# Coulomb capture and the metal–acceptor pairing time

Mobile, singly charged metal donors that are captured by an excess of fixed, singly charged acceptors disappear exponentially in time. Under the premises set out below, the time constant is

$$\tau_a=\frac{\varepsilon k_BT}{q^2DN_A}.$$

I obtain it in two stages. The current of donors into one acceptor gives a capture coefficient, and that coefficient enters a rate equation for the whole population.

## 1. Conventions and premises

I use SI units. The elementary charge is $q>0$, the temperature is $T$, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity of the semiconductor. The total concentrations of acceptors and of metal, paired or not, are $N_A$ and $N_M$. At time $t$ the volume-averaged concentration of free metal is $N(t)$ and that of pairs is $N_P(t)$, so that $N+N_P=N_M$.

I keep the lower-case $n(r)$ for the ensemble-averaged concentration of free metal at a distance $r$ from one chosen unpaired acceptor. Radial fluxes count positive outward. The capture current $I$, in ions per unit time, counts positive inward.

My premises are these.

- **P1, medium.** The host is a uniform, isotropic dielectric at uniform temperature, with no macroscopic electric field.
- **P2, species.** A free metal ion keeps the charge $+q$ and has a constant diffusion coefficient $D$. An unpaired acceptor has the charge $-q$ and does not move. A pair is neutral and immobile, and it captures no further metal.
- **P3, interaction.** Ion and acceptor attract each other by the unscreened Coulomb law down to a contact radius $a$. The metal ions are dilute and do not interact with one another.
- **P4, transport.** The ions move by continuum drift and diffusion, in thermal equilibrium with the host, with a drift velocity linear in the force.
- **P5, contact.** An ion that reaches $r=a$ is bound at once, so $n(a)=0$. This is what I mean by diffusion-limited capture.
- **P6, independent steady sinks.** Each unpaired acceptor acts as if it were alone in an infinite medium. Around it the ions have the steady profile that tends to the current value of $N(t)$ at large $r$.
- **P7, strong attraction.** The magnitude of the Coulomb energy at contact greatly exceeds $k_BT$.
- **P8, excess of acceptors.** $N_M\ll N_A$.
- **P9, no dissociation.** A pair, once formed, stays bound.

I carry $a$ and $N_M$ as finite quantities and apply P7 and P8 as limits at the end of their respective steps.

## 2. The length set by the attraction

By P2 and P3, the potential energy of an ion at distance $r$ from the acceptor, with its zero at infinity, is

$$U(r)=-\frac{q^2}{4\pi\varepsilon r}.$$

I define the capture radius $r_c$ as the distance at which $|U|=k_BT$, and I measure the energy in units of $k_BT$:

$$r_c=\frac{q^2}{4\pi\varepsilon k_BT},\qquad w(r)=\frac{U(r)}{k_BT}=-\frac{r_c}{r}. \tag{1}$$

The depth of the well at contact is then $s=r_c/a$, and P7 reads $s\gg1$. At this point $r_c$ is a definition. Its role as the radius of an equivalent absorbing sphere has to come out of the transport equation.

## 3. The flux of ions

For dilute particles in thermal equilibrium with their host (P3, P4), the Einstein relation gives the electrical mobility as $\mu=qD/k_BT$. The radial force is $-dU/dr$, so the drift velocity is

$$v_r=-\frac{\mu}{q}\frac{dU}{dr}=-D\frac{dw}{dr}=-\frac{Dr_c}{r^2}.$$

It is negative, so the drift points toward the acceptor, as an attraction requires. Adding the drift flux $nv_r$ to Fick's diffusion flux, I have

$$J_r=-D\left(\frac{dn}{dr}+n\frac{dw}{dr}\right)=-De^{-w}\frac{d}{dr}\left(ne^{w}\right). \tag{2}$$

The second form follows from the product rule, since $(ne^w)'=e^w(n'+nw')$, where a prime means $d/dr$. It shows that the flux vanishes for the Boltzmann distribution $n\propto e^{-w}$.

By P1 the problem has spherical symmetry. No ions are created or removed at $r>a$, so the continuity equation there is

$$\frac{\partial n}{\partial t}=-\frac{1}{r^2}\frac{\partial}{\partial r}\left(r^2J_r\right). \tag{3}$$

In the steady state of P6 the left side is zero and $r^2J_r$ does not depend on $r$. The same inward current therefore crosses every sphere around the acceptor:

$$I=-4\pi r^2J_r=4\pi Dr^2e^{-w}\frac{d}{dr}\left(ne^{w}\right). \tag{4}$$

## 4. The capture coefficient

I divide Eq. (4) by $4\pi Dr^2e^{-w}$ and integrate from $r$ to infinity. At the upper limit $w\to0$ and $n\to N$, which leaves

$$N-n(r)e^{w(r)}=\frac{I}{4\pi D}\int_r^\infty\frac{e^{w(\rho)}}{\rho^2}\,d\rho. \tag{5}$$

At $r=a$ the second term on the left vanishes by P5. The current is then proportional to $N$, and I write $I=k_DN$. The diffusion-limited capture coefficient $k_D$, a volume per unit time, is

$$k_D=4\pi D\left[\int_a^\infty\frac{e^{w(r)}}{r^2}\,dr\right]^{-1}. \tag{6}$$

Equations (5) and (6) hold for any central potential that is bounded on $r\ge a$ and vanishes at infinity, because I have not yet used the form of $w$ in them.

For the Coulomb potential I substitute $u=r_c/r$, so that $dr/r^2=-du/r_c$. The limits $r=a$ and $r=\infty$ become $u=s$ and $u=0$:

$$\int_a^\infty\frac{e^{-r_c/r}}{r^2}\,dr=\frac{1}{r_c}\int_0^s e^{-u}\,du=\frac{1-e^{-s}}{r_c}.$$

Hence

$$k_D=\frac{4\pi Dr_c}{1-e^{-s}}. \tag{7}$$

Two limits of Eq. (7) fix the meaning of $r_c$. If I switch off the attraction by letting $r_c\to0$ at fixed $a$, the denominator tends to $r_c/a$ and $k_D\to4\pi Da$. This is the coefficient of an absorbing sphere of radius $a$ with no force around it. If instead I apply P7 and let $s\to\infty$, the denominator tends to one and $k_D$ tends to

$$k_0=4\pi Dr_c=\frac{q^2D}{\varepsilon k_BT}. \tag{8}$$

The attracting acceptor thus collects the same current as a force-free absorbing sphere of radius $r_c$. The contact radius has dropped out, and the factor $4\pi$ of the spherical geometry has cancelled the one in Coulomb's law. At finite $s$ the ratio of the two coefficients is $k_0/k_D=1-e^{-s}$, so the relative error made by using $k_0$ in place of $k_D$ is $e^{-s}$.

## 5. The profile and a second route to the coefficient

The integral in Eq. (5) equals $(1-e^{-r_c/r})/r_c$ by the same substitution. Inserting $I=k_DN$ and solving for $n$, I find

$$n(r)=Ne^{r_c/r}\left[1-\frac{1-e^{-r_c/r}}{1-e^{-s}}\right]=N\,\frac{1-e^{r_c/r-s}}{1-e^{-s}}. \tag{9}$$

This vanishes at $r=a$ and tends to $N$ at infinity, as required. The part of the current carried by the concentration gradient is $4\pi r^2Dn'$. Differentiating Eq. (9) gives its share of the total:

$$\frac{4\pi r^2Dn'}{I}=e^{r_c/r-s}.$$

The share is one at contact, where $n=0$ and there is no drift flux. At $r=r_c$ it has fallen to $e^{1-s}$. For large $s$, drift therefore carries the ions across the capture sphere, and at any fixed $r>0$ the profile tends to the uniform value $N$ as $a\to0$.

This gives me an independent route to Eq. (8). With a uniform concentration, the inward current through a closed surface around the acceptor is $\mu N$ times the inward flux of the electric field. Gauss's law sets that flux to $q/\varepsilon$, so

$$I=\frac{q\mu}{\varepsilon}N=\frac{q^2D}{\varepsilon k_BT}N,$$

in agreement with Eq. (8). For uniform $n$ the product $r^2J_r=-Dr_cn$ is constant, so the uniform distribution also solves the time-dependent Eq. (3). In the limit $a\to0$, an isolated acceptor placed in a uniform distribution of ions draws the steady current from the start.

I can also ask for the probability $p(r)$ that an ion released at $r$ is ever captured by an isolated acceptor. For diffusion with the drift velocity $-Dw'$, the backward Kolmogorov equation is

$$p''+\left(\frac{2}{r}-w'\right)p'=0,\qquad p(a)=1,\quad p(\infty)=0.$$

It is equivalent to $(r^2e^{-w}p')'=0$, so $p'\propto e^w/r^2$, and the integral already evaluated gives

$$p(r)=\frac{1-e^{-r_c/r}}{1-e^{-s}}.$$

For $s\to\infty$, an ion that starts on the capture sphere is caught with probability $1-e^{-1}$ and escapes otherwise. Far away, $p$ approaches $r_c/r$. The force-free limit of the same formula is $a/r$, so $r_c$ again appears as the radius of the equivalent absorbing sphere.

## 6. From one acceptor to the population

By P2 and P6, each unpaired acceptor removes free ions at the rate $k_0N$, where I have now applied P7. The concentration of unpaired acceptors is $N_A-N_P$. By P9 no ions return, so

$$\frac{dN}{dt}=-k_0N(N_A-N_P)=-k_0N(\Delta+N),\qquad \Delta=N_A-N_M>0. \tag{10}$$

I start with all the metal free, $N(0)=N_M$. To separate the variables I use

$$\frac{1}{N(\Delta+N)}=\frac{1}{\Delta}\left(\frac{1}{N}-\frac{1}{\Delta+N}\right).$$

Integrating from time zero, where $\Delta+N=N_A$, gives

$$\ln\frac{N}{\Delta+N}-\ln\frac{N_M}{N_A}=-k_0\Delta\,t.$$

With the metal fraction $m=N_M/N_A$ and the scaled time $\theta=k_0N_At$, the solution is

$$\frac{N}{N_M}=\frac{1-m}{e^{(1-m)\theta}-m}. \tag{11}$$

Now I apply P8. As $m\to0$ the right side tends to $e^{-\theta}$, so

$$N(t)=N_Me^{-t/\tau_a},\qquad N_P(t)=N_M\left(1-e^{-t/\tau_a}\right), \tag{12}$$

with the association time

$$\boxed{\;\tau_a=\frac{1}{4\pi Dr_cN_A}=\frac{\varepsilon k_BT}{q^2DN_A}\;} \tag{13}$$

Its range of validity is P1 to P9. It contains neither the metal concentration nor the contact radius.

To see what a finite $m$ does, I define $t_e$ as the time at which $N$ has fallen to $N_M/e$. Equation (11) then requires $e^{(1-m)\theta}=e-(e-1)m$, so

$$\frac{t_e}{\tau_a}=\frac{\ln\left[e-(e-1)m\right]}{1-m}=1+\frac{m}{e}+O(m^2). \tag{14}$$

For the expansion I wrote the logarithm as $1-(1-1/e)m+O(m^2)$ and multiplied by $1+m+O(m^2)$. The decay is slower than in Eq. (12) because each new pair uses up one acceptor.

## 7. Changing one premise at a time

### A finite reaction rate at contact

I replace P5 by the condition $I=\kappa\,n(a)$, where $\kappa$ is a contact rate coefficient, and I keep $a$ finite. Since $w(a)=-s$, Eq. (5) at contact becomes

$$N-\frac{I}{\kappa}e^{-s}=\frac{I}{k_D}.$$

The overall coefficient $k=I/N$ therefore obeys

$$\frac{1}{k}=\frac{1}{k_D}+\frac{e^{-s}}{\kappa}. \tag{15}$$

Capture is diffusion-limited when $\kappa e^s\gg k_D$. The Boltzmann factor $e^s$ multiplies the contact coefficient, so a deep well can meet this condition even when $\kappa$ itself is smaller than $k_D$. The pairing time $1/(kN_A)$ is $\tau_a$ multiplied by $1-e^{-s}+k_0e^{-s}/\kappa$.

### A screened attraction

I replace the potential of P3 by the Debye–Hückel form for nondegenerate holes of concentration $N_A$, and I keep the independent steady sinks of P6:

$$w(r)=-\frac{r_c}{r}e^{-r/L},\qquad L^2=\frac{\varepsilon k_BT}{q^2N_A}.$$

Comparison with Eq. (13) shows that $L^2=D\tau_a$. The strength of the screening is set by $\eta=r_c/L$, for which

$$\eta^2=4\pi N_Ar_c^3=\frac{r_c^2/D}{\tau_a}.$$

Thus $\eta^2$ is three times the mean number of acceptors in a sphere of radius $r_c$. It is also the ratio of the diffusion time over the distance $r_c$ to the pairing time.

With $u=r_c/r$ as before, Eq. (6) gives the coefficient $k_0/G$ and hence the pairing time $G\tau_a$, where

$$G=\int_0^s\exp\left(-ue^{-\eta/u}\right)du. \tag{16}$$

For $x\ge0$ I have $1-x\le e^{-x}\le1$. Setting $x=\eta/u$ and multiplying by $u$ gives $u-\eta\le ue^{-\eta/u}\le u$. The integrand therefore lies between $e^{-u}$ and $e^{\eta}e^{-u}$, and integration yields

$$1-e^{-s}\le G\le e^{\eta}\left(1-e^{-s}\right). \tag{17}$$

Within the steady-sink model, screening lengthens the pairing time by a factor of at most $e^\eta$.

### Dissociation

I replace P9 by a constant rate $\gamma$ at which a pair returns its ion to the free population. In the limit $m\to0$ the rate equation is

$$\frac{dN}{dt}=-k_0N_AN+\gamma(N_M-N).$$

Setting the derivative to zero gives the mass-action law $N_P/(NN_A)=k_0/\gamma$, which defines the equilibrium constant $K=k_0/\gamma$. The free concentration at equilibrium is $N_{\rm eq}=N_M/(1+KN_A)$. The difference $N-N_{\rm eq}$ obeys a homogeneous linear equation with the decay rate $k_0N_A+\gamma$, so it relaxes with the time constant

$$\tau_{\rm rel}=\frac{1}{k_0N_A+\gamma}=\tau_a\,\frac{KN_A}{1+KN_A}. \tag{18}$$

The fractional shortening, $1-\tau_{\rm rel}/\tau_a$, equals the fraction of the metal that stays free at equilibrium. Premise P9 corresponds to $KN_A\gg1$.

## 8. Reading the time constant from a carrier lifetime

I return to P1 to P9 and add two premises about the measurement. First, probing the carrier lifetime $\tau_{\rm eff}$ does not disturb the pairing. Second, at a fixed excess carrier density the recombination rates add, each in proportion to the concentration of its centre:

$$\frac{1}{\tau_{\rm eff}}=\Gamma_0+c_MN+c_PN_P.$$

Here $\Gamma_0$ is a constant background rate, and the coefficients of the free metal and of the pair differ, $c_M\ne c_P$. Inserting Eq. (12) and subtracting the final value gives

$$\frac{1}{\tau_{\rm eff}(t)}-\frac{1}{\tau_{\rm eff}(\infty)}=(c_M-c_P)N_M\,e^{-t/\tau_a}. \tag{19}$$

The logarithm of the magnitude of this difference is linear in $t$ with slope $-1/\tau_a$, whatever the values of $\Gamma_0$, $c_M-c_P$ and $N_M$. With $N_A$, $T$ and $\varepsilon$ known, Eq. (13) turns that slope into $D$.

If I further take $D=D_0e^{-E_m/k_BT}$, with a migration energy $E_m$ and with $D_0$, $\varepsilon$ and $N_A$ independent of temperature, then $\tau_a\propto Te^{E_m/k_BT}$. The slope of $\ln(\tau_a/T)$ against $1/k_BT$ is $E_m$, while the slope of $\ln\tau_a$ is $E_m-k_BT$.

## 9. Illustration: iron and boron in lightly doped silicon

I model iron as the mobile donor of charge $+q$ and boron as the fixed acceptor of charge $-q$. The conditions are a temperature of 350 K, a boron concentration of 10¹⁵ cm⁻³ and an iron concentration of 10¹² cm⁻³. For silicon I use the compiled static dielectric constant 11.7 (Ioffe Institute, at 300 K), and I assume that it is unchanged at the working temperature.

The model has an assumed diffusion coefficient of 2 × 10⁻¹³ cm²/s at this temperature, an assumed contact radius of 0.5 nm and an assumed equilibrium constant of 2 × 10⁻¹⁴ cm³. For the contact reaction I assume $\kappa=4\pi aD$, which makes $k_0/\kappa=s$. The times that follow rest on these assumptions and belong to the model.

The thermal energy is 30.2 meV, and Eq. (1) gives a capture radius of 4.08 nm. The well depth at contact is $s$ = 8.16. From Eq. (8), the capture coefficient is $k_0$ = 1.03 × 10⁻¹⁸ cm³/s. Equation (13) then gives

**$\tau_a$ = 975 s.**

By Eq. (12), nine tenths of the iron is paired after $\tau_a\ln10$ = 2250 s.

The remaining parameters are $m$ = 0.00100, $KN_A$ = 20 and $L$ = 140 nm. The last gives $\eta$ = 0.0292, so the bound $e^\eta$ on the screening factor is 1.0297. Each row of the table makes the stated change and keeps the other premises; $G$ comes from numerical integration of Eq. (16).

| Change | Time divided by $\tau_a$ | Value |
|---|---|---|
| Finite contact radius, Eq. (7) | $1-e^{-s}$ | 0.9997 |
| Finite contact radius and contact rate, Eq. (15) | $1+(s-1)e^{-s}$ | 1.0020 |
| Finite contact radius and screening, Eq. (16) | $G$ | 1.0276 |
| Finite iron concentration, Eq. (14) | $t_e/\tau_a$ | 1.0004 |
| Dissociation, Eq. (18) | $KN_A/(1+KN_A)$ | 0.9524 |

Of these five changes, dissociation shifts the time most and screening comes second. The other three each shift it by less than one percent. With dissociation included, 4.76 percent of the model's iron stays free at equilibrium, and the association time of 975 s is replaced by a relaxation time of 929 s.

Compared with $\tau_a$, the times in the first three rows of the table are much shorter in a shallow well but close to it in a deep one, as the plot shows against $s$, with $a$ varied at fixed $r_c$ = 4.08 nm. The curves for instant binding and for the contact rate $\kappa=4\pi aD$ both tend to one, while the screened curve, for $\eta$ = 0.0292, levels off slightly above one. The iron–boron model, at $s$ = 8.16, lies on the plateau, where the assumed contact radius hardly matters.

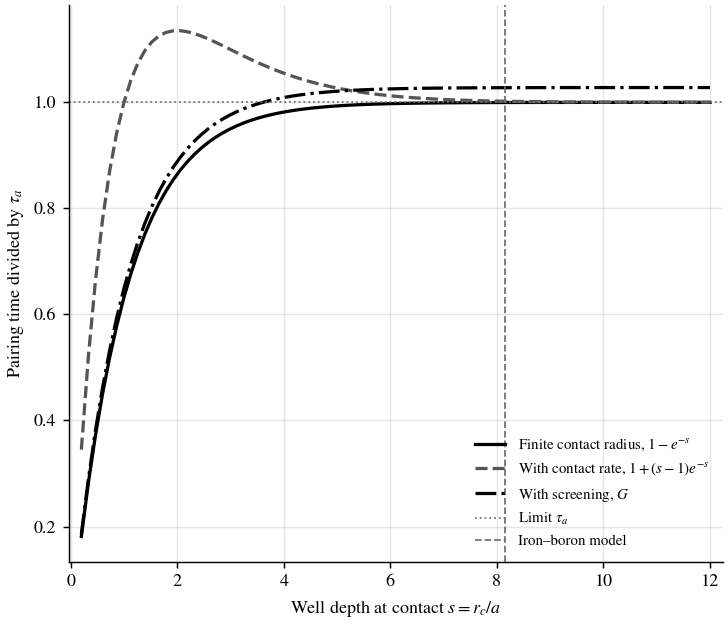

